Korshunov instantons and residual Coulomb oscillations

A metallic island is connected to a lead by a contact of conductance G and coupled to a gate. This page finds how the exponential part of the gate modulation depends on the contact.

1. Premises and conventions

- Units ħ = k_B = 1, β = 1/T, imaginary time 0 ≤ τ ≤ β.
- The contact has energy-independent transmissions T_n < 1. Spin is included in n, so g = Σ_n T_n and G = g e²/h.
- Lead and island have dense spectra and are each in equilibrium at temperature T.
- The charging energy is E_C (N − n_g)², with E_C = e²/2C, N the integer excess charge and n_g the gate charge, both in units of e. The origin of n_g is chosen so that the contact action below is real.
- The phase φ(τ) is smooth, with φ(β) = φ(0) + 2πW and integer winding W. We write u = exp(2πiTτ) and f = exp(iφ) = Σ_k c_k u^k.

The partition function is

Z = Σ_W exp(2πi W n_g) Z_W,  Z_W = ∫Dφ exp(−S_C − S_d),

S_C = (1/4E_C) ∫dτ (dφ/dτ)².

The gate phase can be checked on the isolated island, where Poisson summation gives

Σ_N exp[−βE_C (N − n_g)²] = √(πT/E_C) Σ_W exp(−π²W²T/E_C + 2πiW n_g).

Here π²W²T/E_C is S_C for the path φ = 2πWTτ.

For the contact we take Nazarov's action. Let P project antiperiodic functions of τ onto the positive Matsubara frequencies, that is, onto exp(iπTτ) u^m with m ≥ 0. The Green functions of the two sides are Λ = 2P − 1 and Λ' = fΛf*, and

S_d = −½ Σ_n Tr ln[1 + (T_n/4)(ΛΛ' + Λ'Λ − 2)].

Since Λ² = Λ'² = 1, we have ΛΛ' + Λ'Λ = 2 − (Λ − Λ')². With D = P − fPf* this becomes

S_d = −½ Σ_n Tr ln(1 − T_n D²).  (1)

2. Tunnel limit: the AES action

Let all T_n → 0 at fixed g. Then (1) becomes S_d = (g/2) Tr D². Multiplication by f has the matrix elements c_(m−n), and P and P' = fPf* are projectors, so

Tr D² = Tr P(1 − P') + Tr P'(1 − P)
= Σ_(m≥0, n<0) (|c_(m−n)|² + |c_(n−m)|²).

A difference k = m − n > 0 occurs for k pairs (m, n). Therefore

S_d = (g/2) Σ_k |k| |c_k|².  (2)

To return to time, use

T ∫₀^β ds sin²(πkTs)/sin²(πTs) = |k|.

Averaging 1 − cos[φ(τ+s) − φ(τ)] over τ gives Σ_k |c_k|² · 2 sin²(πkTs). Equation (2) is therefore the Ambegaokar–Eckern–Schön (AES) action

S_d = (g/4) ∫₀^β dτ ∫₀^β dτ' T² {1 − cos[φ(τ) − φ(τ')]} / sin²[πT(τ − τ')].

3. Minimum at fixed winding

The winding number is

W = (1/2πi) ∮ f* df = Σ_k k |c_k|².

Because |k| ≥ k and |k| ≥ −k, equation (2) gives

S_d ≥ g|W|/2.  (3)

Take W ≥ 0. Equality requires c_k = 0 for all k < 0. Then f(u) is analytic in |u| < 1 and has |f| = 1 on the circle. By the argument principle it has W zeros z_j inside, counted with multiplicity. Define

B(u) = Π_j (u − z_j)/(1 − z_j* u),  |z_j| < 1.

On the circle |1 − z_j* u| = |u − z_j|, so |B| = 1 there. Neither f/B nor B/f has a pole in the disc, and both have modulus 1 on its edge. The maximum principle gives |f/B| ≤ 1 and |B/f| ≤ 1 inside, so f/B is a constant of modulus 1:

exp(iφ) = exp(iφ₀) Π_j (u − z_j)/(1 − z_j* u).  (4)

Conversely, every function (4) has no negative powers of u and has winding W, so it reaches the bound. These are the Korshunov instantons. Their dissipative action gW/2 does not depend on φ₀ or on the z_j. For W < 0, take the complex conjugate of (4) with |W| factors.

4. The charging term

Differentiating (4) gives

dφ/dτ = 2πT Σ_j (1 − |z_j|²)/|u − z_j|².

For W = 1 this is 2πT Σ_k |z|^|k| exp(ikθ), where θ is the angle between u and z (for z = 0 only k = 0 contributes). Parseval's theorem then yields

S_C = (π²T/E_C)(1 + |z|²)/(1 − |z|²).

Charging thus favours z = 0. For any path of winding W, the Cauchy–Schwarz inequality gives S_C ≥ π²W²T/E_C, with equality when dφ/dτ is constant. That path is (4) with all z_j = 0, so it minimises S_C and S_d together.

5. Arbitrary transmissions

Take W > 0 and let H₊ be the space onto which P projects. The map v → P f* v on H₊ is a Toeplitz operator whose symbol f* has winding −W. The Toeplitz index theorem, valid for a continuous symbol without zeros on the circle, states

dim ker − dim coker = −(winding of the symbol) = W.

So at least W independent vectors in H₊ satisfy P f* v = 0. For these, Dv = Pv − fPf*v = v. As a difference of two projectors, D has its spectrum between −1 and 1. Each of the W vectors contributes a factor 1 − T_n to det(1 − T_n D²), and every other factor is at most 1. Hence

S_d ≥ −(W/2) Σ_n ln(1 − T_n).  (5)

The instantons (4) reach this bound too. Their f has no negative powers, so fH₊ lies inside H₊ and D is itself a projector. Its rank is Tr D² = Σ_k |k| |c_k|² = W. The action is again independent of the z_j.

Complex conjugation exchanges P with 1 − P and turns D for f into −D for f*. Since (1) contains D², windings W and −W have the same action.

6. Gate modulation

Let S_W be the minimum of S_C + S_d at winding W, and write Z_W = K_W exp(−S_W). This defines K_W as the integral over deviations from the minimum, including those along φ₀ and z_j. It is kept as a symbol here. Keeping W = 0, ±1 and expanding −T ln Z to first order in Z_1/Z_0, with S_0 = 0, gives

F = F_0 − 2T (K_1/K_0) exp(−S_1) cos(2πn_g),

exp(−S_1) = exp(−π²T/E_C) Π_n (1 − T_n)^(1/2).  (6)

For T → 0 at fixed E_C the first factor tends to 1, and the product remains. In the tunnel limit the product is exp(−g/2). Because ln(1 − T_n) ≤ −T_n, any other contact with the same g has a product no larger than this.

7. Diffusive wire

For a coherent diffusive wire we take Dorokhov's distribution as a premise:

ρ(𝒯) = g / [2𝒯 √(1 − 𝒯)],  0 < 𝒯 < 1.

Set 𝒯 = 1/cosh²x. Then √(1 − 𝒯) = tanh x and |d𝒯/dx| = 2𝒯 tanh x, so x is distributed uniformly with density g on x > 0. Consequently

½ Σ_n ln(1 − T_n) → g ∫₀^∞ dx ln tanh x.

Expand ln tanh x = −2 Σ_(k odd) exp(−2kx)/k, with k > 0, and integrate term by term:

g ∫₀^∞ dx ln tanh x = −g Σ_(k odd) 1/k² = −π²g/8.

The product in (6) is therefore

Π_n (1 − T_n)^(1/2) = exp(−π²g/8).  (7)

At equal conductance, how does the contact action depend on the transmissions? The plot shows the minimum of S_d at W = 1, divided by g, for a contact whose channels all have the same transmission, with the tunnel limit and the diffusive wire as horizontal lines. The curve rises from the tunnel value, reaches that of the wire at a transmission of about 0.89, and climbs steeply as the channels open further.

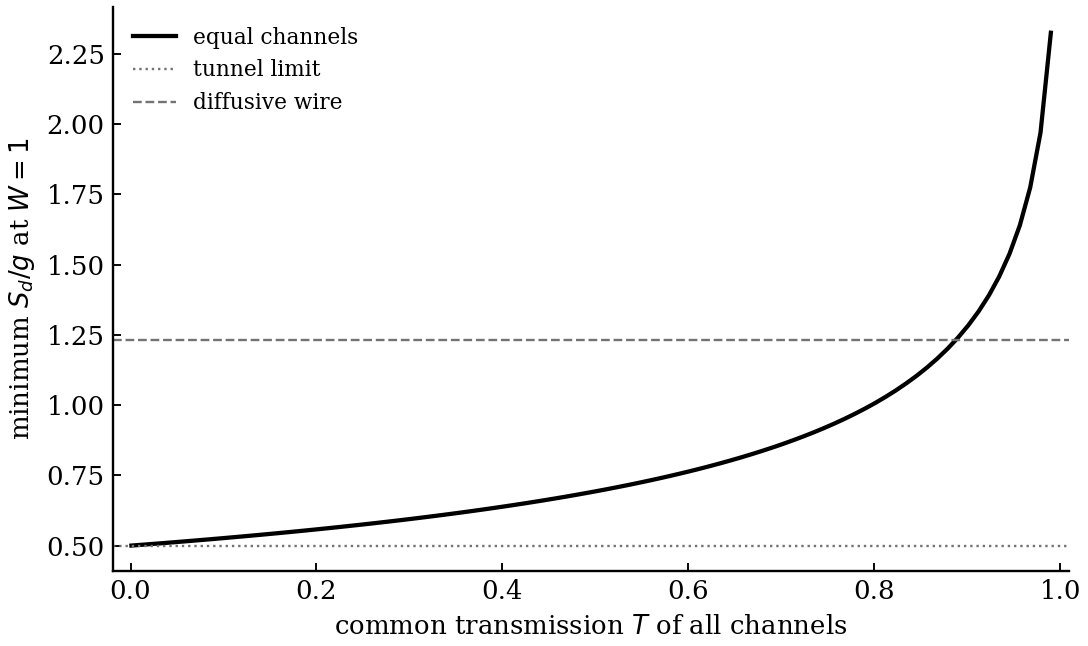

8. Numerical illustration

A model island is joined to a lead by a short diffusive Au wire with g = 6. The metal enters (7) through g. The temperature is 0.1 K and the charging energy is assumed to be E_C = 1 meV.

- Contact part of the action: π²g/8 = 7.40.
- Contact factor: exp(−π²g/8) = 6.10 × 10⁻⁴.
- Charging part, with k_B restored: π²k_BT/E_C = 0.0850.
- Complete exponential factor: exp(−S_1) = 5.60 × 10⁻⁴.

A tunnel contact with the same g has the contact factor exp(−g/2) = 0.0498. The wire's factor is 0.0123 times this value. At equal conductance, the open channels of the wire suppress the exponential factor of the Coulomb oscillations more strongly than a tunnel contact does.